# Drachman's identity for contact densities

## Premises

**Student:** The contact density $\langle\delta^3(\mathbf r_1)\rangle$ samples the wave function where an electron sits on the nucleus. How can it equal an integral over all of space?

**Lecturer:** The Schrödinger equation supplies the link, and we will derive it from stated premises. We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartree. Take $N$ nonrelativistic electrons and fixed nuclei of charges $Z_A$ at positions $\mathbf R_A$:

$$
H=T+V,\qquad T=-\frac12\sum_{i=1}^N\nabla_i^2,\qquad
V=-\sum_{i,A}\frac{Z_A}{|\mathbf r_i-\mathbf R_A|}+\sum_{i<j}\frac1{r_{ij}} .
\tag{1}
$$

Here $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, and the origin lies at the nucleus whose contact density we want. The repulsion between the nuclei is left out, since it would shift the energy $E$ and the potential $V$ by the same constant.

I write $x$ for all $3N$ coordinates, $\nabla=(\nabla_1,\dots,\nabla_N)$ for the gradient in that space, and $\Delta=\sum_i\nabla_i^2$. An integral without limits or volume element runs over $x$ and includes the sum over spins. Expectation values are $\langle A\rangle_u=\int u^*Au$. For a real weight $f(x)$ I define

$$
G_u[f]=\sum_{i=1}^N\langle\nabla_i u|f|\nabla_i u\rangle=\int f\,|\nabla u|^2 .
\tag{2}
$$

**Student:** You cannot assume that $u$ is smooth. The function $e^{-r}$ has a cusp at the very point we care about.

**Lecturer:** The premises allow cusps. A coalescence set is a set of configurations in which an electron meets a nucleus or another electron. Call $u$ *admissible* if it meets three conditions:

1. It is normalised and continuous, and twice continuously differentiable away from the coalescence sets.
2. Both $|u|$ and $|\nabla u|$ are bounded by a constant times $e^{-\kappa|x|}$ for some $\kappa>0$.
3. The function $Tu$ is square integrable.

Our last premise is that $\psi$ is an admissible eigenfunction, $H\psi=E\psi$. It may be complex, and it may be an excited state.

**Student:** Does the expectation value of a delta function have a meaning for such functions?

**Lecturer:** It does. Let $n(\mathbf r)$ be the integral of $|u|^2$ over the remaining coordinates with $\mathbf r_1=\mathbf r$ held fixed. Let $p(\mathbf r)$ be the corresponding integral with $\mathbf r_{12}=\mathbf r$ held fixed. Conditions 1 and 2 and the dominated convergence theorem make both functions bounded and continuous. We can therefore define

$$
\langle\delta^3(\mathbf r_1)\rangle_u=n(\mathbf 0),\qquad
\langle\delta^3(\mathbf r_{12})\rangle_u=p(\mathbf 0).
$$

These refer to one electron and to one pair. For an antisymmetric state, summing over all electrons or all pairs multiplies them by $N$ or by $N(N-1)/2$.

## Step 1: an identity for a smooth weight

**Lecturer:** Let $f$ be real, smooth and bounded, with bounded first and second derivatives. For any admissible $u$, one integration by parts and the product rule give

$$
\int f\,u^*Tu=\frac12\int\nabla(fu^*)\cdot\nabla u
=\frac12G_u[f]+\frac12\int u^*\,\nabla f\cdot\nabla u .
$$

Take the real part and use $\operatorname{Re}(u^*\nabla u)=\tfrac12\nabla|u|^2$. A second integration by parts moves this gradient onto $f$:

$$
\operatorname{Re}\int f\,u^*Tu
=\frac12G_u[f]+\frac14\int\nabla f\cdot\nabla|u|^2
=\frac12G_u[f]-\frac14\langle\Delta f\rangle_u .
$$

Multiplying by 4 and rearranging, we obtain

$$
-\langle\Delta f\rangle_u=4\operatorname{Re}\int f\,u^*Tu-2\,G_u[f].
\tag{3}
$$

**Student:** You integrated by parts straight across the cusps. A lost surface term there could be as large as the contact density itself.

**Lecturer:** Then cut out a tube of radius $\eta$ around each coalescence set and look at the surface terms. They are the fluxes of $fu^*\nabla u$ and of $|u|^2\nabla f$. By condition 2 both fields are bounded and decay exponentially along the tube. Each coalescence condition fixes three coordinates, so the cross-section of the tube is bounded by a sphere of area $4\pi\eta^2$. The fluxes are thus at most a constant times $\eta^2$ and vanish as $\eta\to0$. The fluxes through a distant outer surface vanish by the exponential decay.

## Step 2: the Coulomb weight

**Student:** I suppose you now put $f=1/r_1$ and quote $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. But that weight is neither smooth nor bounded, so (3) does not cover it.

**Lecturer:** We reach it as a limit. For $\epsilon>0$ the function

$$
f_\epsilon(r)=\frac1{\sqrt{r^2+\epsilon^2}}
$$

meets the conditions of Step 1. Its radial derivative is $f_\epsilon'=-r(r^2+\epsilon^2)^{-3/2}$, so its three-dimensional Laplacian is

$$
f_\epsilon''+\frac2r f_\epsilon'
=-\frac{3}{(r^2+\epsilon^2)^{3/2}}+\frac{3r^2}{(r^2+\epsilon^2)^{5/2}}
=-\frac{3\epsilon^2}{(r^2+\epsilon^2)^{5/2}}
\equiv-4\pi\,\delta_\epsilon(r).
\tag{4}
$$

The kernel $\delta_\epsilon$ is positive. Its weight inside a sphere of radius $\ell$ is

$$
\int_0^\ell 4\pi r^2\delta_\epsilon(r)\,dr=\frac{\ell^3}{(\ell^2+\epsilon^2)^{3/2}},
\tag{5}
$$

as differentiation with respect to $\ell$ confirms. Letting $\ell\to\infty$ shows that the total weight is 1. Letting $\epsilon\to0$ at fixed $\ell$ shows that all of it moves inside the sphere.

Now split the integral of $\delta_\epsilon(r)\,[n(\mathbf r)-n(\mathbf 0)]$ at $r=\ell$. The outer part tends to zero with $\epsilon$, because $n$ is bounded. The inner part is no larger than the greatest value of $|n(\mathbf r)-n(\mathbf 0)|$ in the sphere, which tends to zero with $\ell$, because $n$ is continuous. The same argument applies to $p$. Hence, as $\epsilon\to0$,

$$
\langle\delta_\epsilon(r_1)\rangle_u\to\langle\delta^3(\mathbf r_1)\rangle_u,\qquad
\langle\delta_\epsilon(r_{12})\rangle_u\to\langle\delta^3(\mathbf r_{12})\rangle_u .
$$

**Student:** Then the two contact densities should obey the same formula, with $r_{12}$ in place of $r_1$.

**Lecturer:** They differ by a factor of 2, because $\Delta$ contains the Laplacians of all the electrons. The weight $f_\epsilon(r_1)$ depends on one electron's position, so one Laplacian acts on it. The weight $f_\epsilon(r_{12})$ depends on two. On a function of $\mathbf r_1-\mathbf r_2$ we have $\nabla_2=-\nabla_1$, and therefore $\nabla_2^2=\nabla_1^2$. The two contributions add:

$$
\Delta f_\epsilon(r_1)=-4\pi\,\delta_\epsilon(r_1),\qquad
\Delta f_\epsilon(r_{12})=-8\pi\,\delta_\epsilon(r_{12}).
\tag{6}
$$

**Student:** That settles the left side of (3). On the right side the weight becomes infinite, and the integrals might diverge.

**Lecturer:** Let $r$ stand for either distance. We have $0<f_\epsilon\le1/r$, and $f_\epsilon\to1/r$ at every $r>0$. The volume element $4\pi r^2dr$ makes both $1/r$ and $1/r^2$ integrable near $r=0$. With condition 2 it follows that $|\nabla u|^2/r$ is integrable and that $u/r$ is square integrable. With condition 3 and the Cauchy–Schwarz inequality, $|u|\,|Tu|/r$ is then integrable too.

Both integrands on the right of (3) thus have integrable bounds independent of $\epsilon$, and dominated convergence lets us take the limit inside. Using (6), we find for every admissible $u$

$$
4\pi\langle\delta^3(\mathbf r_1)\rangle_u
=4\operatorname{Re}\int\frac{u^*Tu}{r_1}-2\,G_u[1/r_1],
\tag{7}
$$

$$
8\pi\langle\delta^3(\mathbf r_{12})\rangle_u
=4\operatorname{Re}\int\frac{u^*Tu}{r_{12}}-2\,G_u[1/r_{12}].
\tag{8}
$$

## Step 3: the Schrödinger equation

**Student:** So far you have used no dynamics at all.

**Lecturer:** It enters now. For the eigenfunction, $T\psi=(E-V)\psi$, so $\psi^*T\psi=(E-V)|\psi|^2$, which is real. Insert this in (7) and (8), and divide the second equation by 2:

$$
\boxed{\;4\pi\langle\delta^3(\mathbf r_1)\rangle_\psi
=4\left\langle\frac{E-V}{r_1}\right\rangle_\psi
-2\sum_{i=1}^N\left\langle\nabla_i\psi\left|\frac1{r_1}\right|\nabla_i\psi\right\rangle\;}
\tag{9}
$$

$$
\boxed{\;4\pi\langle\delta^3(\mathbf r_{12})\rangle_\psi
=2\left\langle\frac{E-V}{r_{12}}\right\rangle_\psi
-\sum_{i=1}^N\left\langle\nabla_i\psi\left|\frac1{r_{12}}\right|\nabla_i\psi\right\rangle\;}
\tag{10}
$$

These are Drachman's identities. They hold in atomic units for an admissible eigenfunction of the Hamiltonian (1), with its nuclei fixed, and (10) requires $N\ge2$. The operators on the right are called global because they sample the wave function throughout configuration space.

**Student:** The weight in (9) involves electron 1 alone. Why do the gradients of all the other electrons appear?

**Lecturer:** The Schrödinger equation fixes the sum $\sum_i\nabla_i^2\psi$, rather than the single term $\nabla_1^2\psi$. To replace $T\psi$ by $(E-V)\psi$ we had to keep the whole of $T$ in Step 1, and each of its terms produced one term of $G$.

**Student:** And $V/r_1$ contains products of two Coulomb singularities. Are the separate terms finite?

**Lecturer:** Each is a constant times $1/(rr')$, where $r$ and $r'$ are interparticle distances, possibly the same one. The inequality $1/(rr')\le\tfrac12(1/r^2+1/r'^2)$ bounds it by inverse squares, whose expectation values we have just shown to be finite.

## A check on the factors

**Student:** I want to see the factors work in a case I can integrate.

**Lecturer:** Take one electron and one nucleus, $V=-Z/r$, and the normalised function $u_\zeta=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ with $\zeta>0$. We have $|\nabla u_\zeta|^2=\zeta^2u_\zeta^2$, and the integral $\int_0^\infty r^me^{-2\zeta r}dr=m!/(2\zeta)^{m+1}$ gives

$$
\left\langle\frac1r\right\rangle=\zeta,\qquad
\left\langle\frac1{r^2}\right\rangle=2\zeta^2,\qquad
G[1/r]=\zeta^3,\qquad
\langle H\rangle=\frac{\zeta^2}2-Z\zeta .
\tag{11}
$$

For $\zeta=Z$ this is the 1s eigenfunction $\psi$, with $E=-Z^2/2$. The right side of (9) becomes

$$
4\left(-\frac{Z^3}2+2Z^3\right)-2Z^3=4Z^3 .
$$

The left side is $4\pi\psi(0)^2=4Z^3$, so the two agree.

## Trial functions

**Student:** If I know the eigenfunction, I can read off its contact density directly. If I have a trial function instead, (9) does not apply. What have I gained?

**Lecturer:** You have gained a second estimate. For an admissible trial function $\phi$ with energy $E_\phi=\langle H\rangle_\phi$, define the direct estimate $d$ and the global estimate $D$:

$$
d[\phi]=\langle\delta^3(\mathbf r_1)\rangle_\phi,\qquad
D[\phi]=\frac1\pi\left\langle\frac{E_\phi-V}{r_1}\right\rangle_\phi-\frac1{2\pi}G_\phi[1/r_1].
\tag{12}
$$

Equation (7) holds for $\phi$, since it did not use the Schrödinger equation. Divide it by $4\pi$ and subtract it from $D$. The gradient terms cancel, leaving

$$
D[\phi]-d[\phi]=\frac1\pi\operatorname{Re}\int\frac{\phi^*\,(E_\phi-H)\phi}{r_1}.
\tag{13}
$$

The two estimates differ by a weighted integral of the residual $(E_\phi-H)\phi$, and they coincide for an eigenfunction.

**Student:** Is $D$ variational, then, with a one-sided error of second order?

**Lecturer:** No, and $u_\zeta$ is a counterexample. Inserting (11) in (12) gives

$$
D[u_\zeta]=\frac1\pi\left(\frac{\zeta^3}2-Z\zeta^2+2Z\zeta^2-\frac{\zeta^3}2\right)=\frac{Z\zeta^2}{\pi},
\qquad d[u_\zeta]=\frac{\zeta^3}\pi .
$$

Put $\zeta=Z(1+t)$. The energy error is $Z^2t^2/2$, but the relative error of $D$ is $2t+t^2$. It is of first order and takes either sign, so $D$ is neither stationary nor a bound. The relative error of $d$ is $3t+3t^2+t^3$.

**Student:** Both errors are of first order. I still see no reason to prefer $D$.

**Lecturer:** The reason lies in how each estimate responds to an error near the nucleus. Keep the one-electron problem with its 1s state, and let $\phi=\psi+\chi$ be real, spherically symmetric and admissible. The direct error is

$$
d[\phi]-\frac{Z^3}\pi=2\psi(0)\chi(0)+\chi(0)^2 .
\tag{14}
$$

For the global error, introduce the symmetric bilinear form

$$
B(u,v)=4\int_0^\infty(Er+Z)\,uv\,dr-2\int_0^\infty r\,u'v'\,dr ,
$$

where primes denote radial derivatives and $E=-Z^2/2$. Carrying out the angular integrals in (12) gives

$$
D[\phi]=B(\phi,\phi)+\frac{E_\phi-E}{\pi}\left\langle\frac1r\right\rangle_\phi .
$$

By (9), $B(\psi,\psi)=Z^3/\pi$. In the cross term, integrate by parts. The boundary term $r\psi'\chi$ vanishes at both ends, and $(r\psi')'=(Z^2r-Z)\psi$, so

$$
B(\psi,\chi)=\int_0^\infty\left[4Z-2Z^2r+2(Z^2r-Z)\right]\psi\chi\,dr
=2Z\int_0^\infty\psi\chi\,dr .
$$

Expanding $B(\psi+\chi,\psi+\chi)$ now yields

$$
D[\phi]-\frac{Z^3}\pi
=4Z\int_0^\infty\psi\chi\,dr+B(\chi,\chi)+\frac{E_\phi-E}{\pi}\left\langle\frac1r\right\rangle_\phi .
\tag{15}
$$

The linear term in (14) contains the value of $\chi$ at one point. The linear term in (15) contains a radial integral of $\chi$.

**Student:** An integral need not be smaller than a point value.

**Lecturer:** We can compare the two when the error is confined to a small region and has a bounded slope. Consider a family of normalised trial functions for which $\chi$ vanishes at $r\ge b$ and $|\chi'|\le C$, with $C$ independent of $b$. This allows the cusp to be rounded off, since $\phi'(0)=0$ requires the fixed slope $\chi'(0)=Z\psi(0)$. Integrating the slope inward from $b$ gives $|\chi|\le Cb$. Together with $\psi\le\psi(0)$, this gives

$$
\left|4Z\int_0^\infty\psi\chi\,dr\right|\le4Z\psi(0)\,Cb^2,\qquad
|B(\chi,\chi)|\le C^2b^2\left(1+4Zb+Z^2b^2\right).
$$

Because $\phi$ is normalised and $(H-E)\psi=0$, the energy error is

$$
E_\phi-E=\int\chi\,(H-E)\chi
=4\pi\int_0^b\left[\frac{\chi'^2}2+\left(\frac{Z^2}2-\frac Zr\right)\chi^2\right]r^2dr ,
$$

which is at most of order $b^3$. The factor $\langle1/r\rangle_\phi$ stays bounded, so the whole global error (15) is at most of order $b^2$ as $b\to0$. If $\chi(0)$ is proportional to $b$, the direct error (14) is of order $b$. For such a family the global estimate gains at least one power of $b$.

## Hydrogen 1s in a single Gaussian

**Student:** Then try a function that has no cusp and also has the wrong tail: a single Gaussian.

**Lecturer:** Write the normalised Gaussian as

$$
\phi=s^{3/2}e^{-ar^2},\qquad s=\sqrt{\frac{2a}\pi},\qquad a>0 .
$$

It is admissible, and its direct estimate is $d=\phi(0)^2=s^3$. The substitution $y=2ar^2$ turns its radial moments into gamma functions:

$$
\langle r^k\rangle_\phi=\frac{\Gamma\!\left(\frac{k+3}2\right)}{\Gamma\!\left(\frac32\right)(2a)^{k/2}},\qquad k>-3 .
$$

The four we need are

$$
\left\langle\frac1{r^2}\right\rangle_\phi=4a,\qquad
\left\langle\frac1r\right\rangle_\phi=2s,\qquad
\langle r\rangle_\phi=\frac sa,\qquad
\langle r^2\rangle_\phi=\frac3{4a}.
$$

Since $\phi'=-2ar\phi$, the kinetic energy is $2a^2\langle r^2\rangle_\phi=3a/2$, and the gradient term is $G_\phi[1/r]=4a^2\langle r\rangle_\phi=4as$. With $a=\pi s^2/2$ the energy is

$$
E_\phi=\frac{3a}2-2Zs=\frac{3\pi}4s^2-2Zs .
$$

This parabola in $s$ has its minimum at

$$
s=\frac{4Z}{3\pi},\qquad a=\frac{8Z^2}{9\pi},\qquad E_\phi=-Zs=-\frac{4Z^2}{3\pi}.
$$

For any $a$, the definition (12) gives

$$
D=\frac1\pi\left(2sE_\phi+4aZ-2as\right).
$$

At the minimum $Z=3\pi s/4$, so the three terms in the bracket are $-\tfrac32\pi s^3$, $\tfrac32\pi^2s^3$ and $-\pi s^3$. Hence

$$
D=\frac{3\pi-5}2\,s^3=\frac{3\pi-5}2\,d .
\tag{16}
$$

**Student:** One function, two different answers. Does (13) account for the whole difference?

**Lecturer:** It does. Differentiating the Gaussian gives $H\phi=(3a-2a^2r^2-Z/r)\phi$. The right side of (13) is therefore

$$
\frac1\pi\left(2sE_\phi-6as+2as+4aZ\right)=\frac{3\pi-7}2\,s^3
$$

at the minimum, and by (16) this is $D-d$.

Now take hydrogen, $Z$ = 1. The best exponent is $a$ = 0.2829 $a_0^{-2}$. Its energy is −0.4244 hartree, against the eigenvalue $-\tfrac12$ hartree. The two global ingredients, in atomic units, are $\langle(E_\phi-V)/r\rangle_\phi$ = 0.7715 and $G_\phi[1/r]$ = 0.4803. They lead to the following contact densities.

| Evaluation | Density in $a_0^{-3}$ | Percentage of the 1s value |
|---|---|---|
| Gaussian, direct: $d$ | 0.0764 | 24.0 |
| Gaussian, global: $D$ | 0.1691 | 53.1 |
| 1s eigenfunction: $1/\pi$ | 0.3183 | 100 |

**Student:** The global value is still far too low. What became of your extra power of $b$?

**Lecturer:** Its premise is not met, because the Gaussian's $\chi$ does not vanish beyond any finite radius. Equations (14) and (15) still hold, and evaluating their terms locates the error. All entries are in $a_0^{-3}$.

| Contribution | Direct, from (14) | Global, from (15) |
|---|---|---|
| Linear in $\chi$ | -0.3246 | -0.1745 |
| $\chi(0)^2$ or $B(\chi,\chi)$ | 0.0828 | 0.0049 |
| Energy term | none | 0.0204 |
| Total error | -0.2419 | -0.1492 |

In each column the linear term is the largest in magnitude. Replacing the point value of $\chi$ by the radial integral reduces that term to 54 percent of its direct value. With the same Gaussian, the global operator raises the estimate by the factor $(3\pi-5)/2$ = 2.21, and the shortfall in the contact density falls from 76.0 percent to 46.9 percent.

The definition (12) gives both estimates for any Gaussian, so we can plot $d$ and $D$ against the exponent $a$, keeping $Z$ = 1. At the energy minimum, $a$ = 0.2829 $a_0^{-2}$, the global estimate is the closer to the 1s value $1/\pi$, though both fall well short of it. Neither curve is stationary there, and each rises past the 1s value once the Gaussian is narrow enough, so neither estimate is a bound.

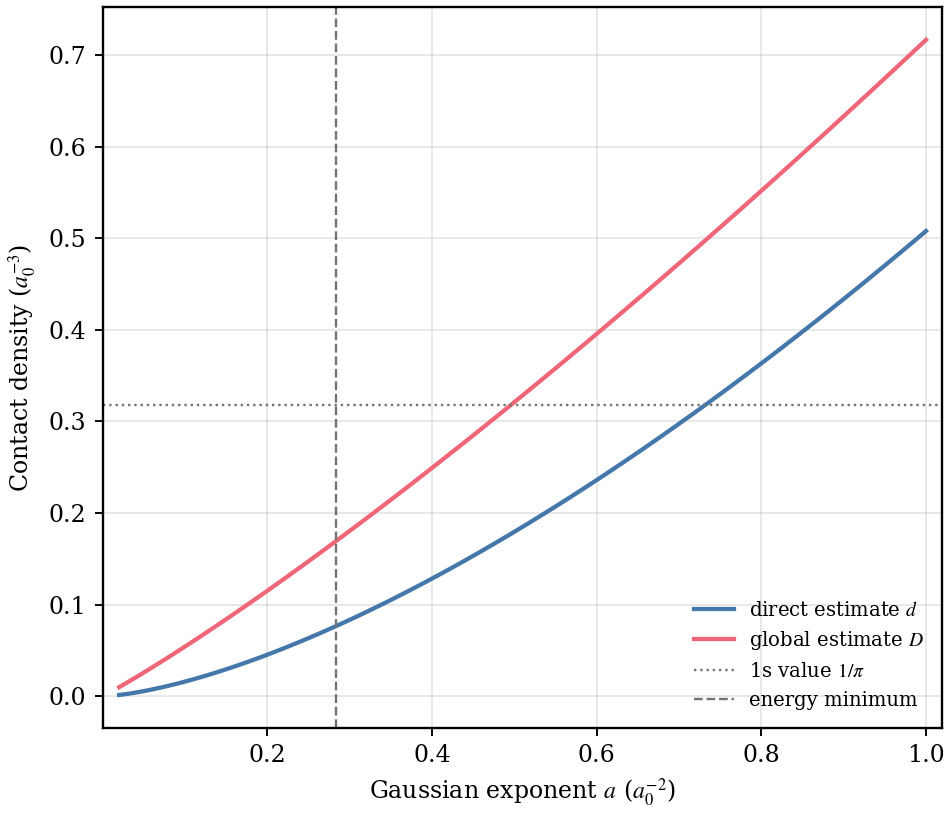

